# Estimating a spin splitting from the best mobility

Many people expect a cleaner semiconductor to be better at every electrical task. One task is the spin Hall effect: a current flows forwards, and carriers of opposite spin drift to opposite sides. The figure shows a model of positive carriers ("holes") in a thin, GaAs-like layer. Mobility measures how freely they move, so cleaner samples lie further right. The forward conductivity is $\sigma_{xx}$. The spin Hall conductivity $\sigma_s$ is the difference between the sideways charge currents of the two spin species, per unit field. The strength of the coupling between spin and motion is $\alpha$.

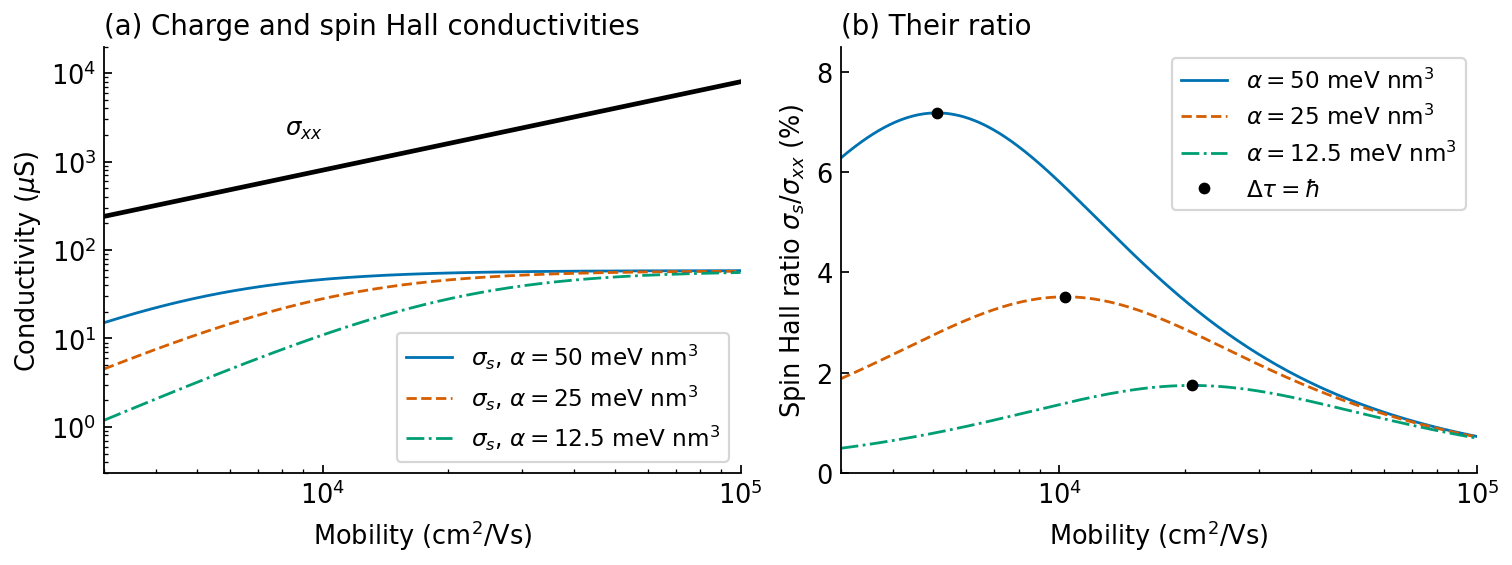

In panel (b), follow any curve from left to right. The share of spin current rises, peaks and then falls, so beyond the peak a cleaner sample does worse. The position of that peak also reveals an energy that neither panel plots: the splitting $\Delta$ between the two spin states of a moving hole.

## From mobility to energy

A hole's spin precesses at the rate $\Delta/\hbar$, where $\hbar$ is the reduced Planck constant. Collisions interrupt this motion after an average time $\tau$. The black dots mark $\Delta\tau=\hbar$, where the spin turns through one radian between collisions.

Take the dot on the orange dashed curve. It lies just to the right of the $10^4$ tick, at about $(1.03\pm0.03)\times10^4$ cm²/Vs, or $\mu=1.03$ m²/Vs. The model gives the holes a mass $m$ of 0.4 electron masses, which is $3.64\times10^{-31}$ kg. With $e$ the elementary charge,

$$\tau\approx\frac{m\mu}{e}=\frac{3.64\times10^{-31}\times1.03}{1.60\times10^{-19}}\ \text{s}\approx2.3\times10^{-12}\ \text{s}.$$

The splitting follows:

$$\Delta=\frac{\hbar}{\tau}\approx\frac{6.58\times10^{-16}\ \text{eV s}}{2.3\times10^{-12}\ \text{s}}\approx0.28\ \text{meV}.$$

The 3% reading error carries straight through, so **$\Delta=0.28\pm0.01$ meV**. That is the thermal energy $k_BT$ at only about 3 K.

For a test, repeat the steps with the blue dot. Its $\alpha$ is twice as large, so the splitting should double.

## Why cleaner stops helping

In this model, $\sigma_s$ grows with $\tau$ as

$$\sigma_s=\sigma_{\max}\,\frac{(\Delta\tau/\hbar)^2}{1+(\Delta\tau/\hbar)^2}.$$

At a dot the fraction is exactly one half, so $\sigma_s$ has already reached half its ceiling $\sigma_{\max}$.

Two more readings give that ceiling. The orange dot's height is about 3.5%, and at the same mobility the black line in panel (a) stands at about $800\pm50$ µS. Therefore

$$\sigma_{\max}\approx2\times0.035\times800\ \text{µS}=56\ \text{µS},$$

with a reading error of about 4 µS. Compare this with the level at which the three coloured curves come together in panel (a).

Now the fall in panel (b) can be predicted. From the dot onwards, $\sigma_s$ can at most double, while $\sigma_{xx}$ keeps growing in proportion to mobility. Ten times the mobility therefore leaves at most $2/10$, a fifth, of the peak share. The right-hand edge is almost ten times the orange dot's mobility, so you can check the prediction there.

The shared ceiling also shows what stronger coupling does. It hardly raises the spin Hall conductivity of a very clean sample. Instead, it lets the spins precess far enough in a dirtier one, where $\sigma_{xx}$ is still small. That is why the blue peak is both the furthest left and the highest.

The model assumes short-range scatterers and leaves out some interference between scattering paths, which could change $\sigma_s$ noticeably. Very clean real layers often have smoother disorder, so the peak positions are not a recipe for a particular device. Within the model, the best share comes when a spin has time to turn by about one radian, and extra cleanliness mostly feeds the forward current.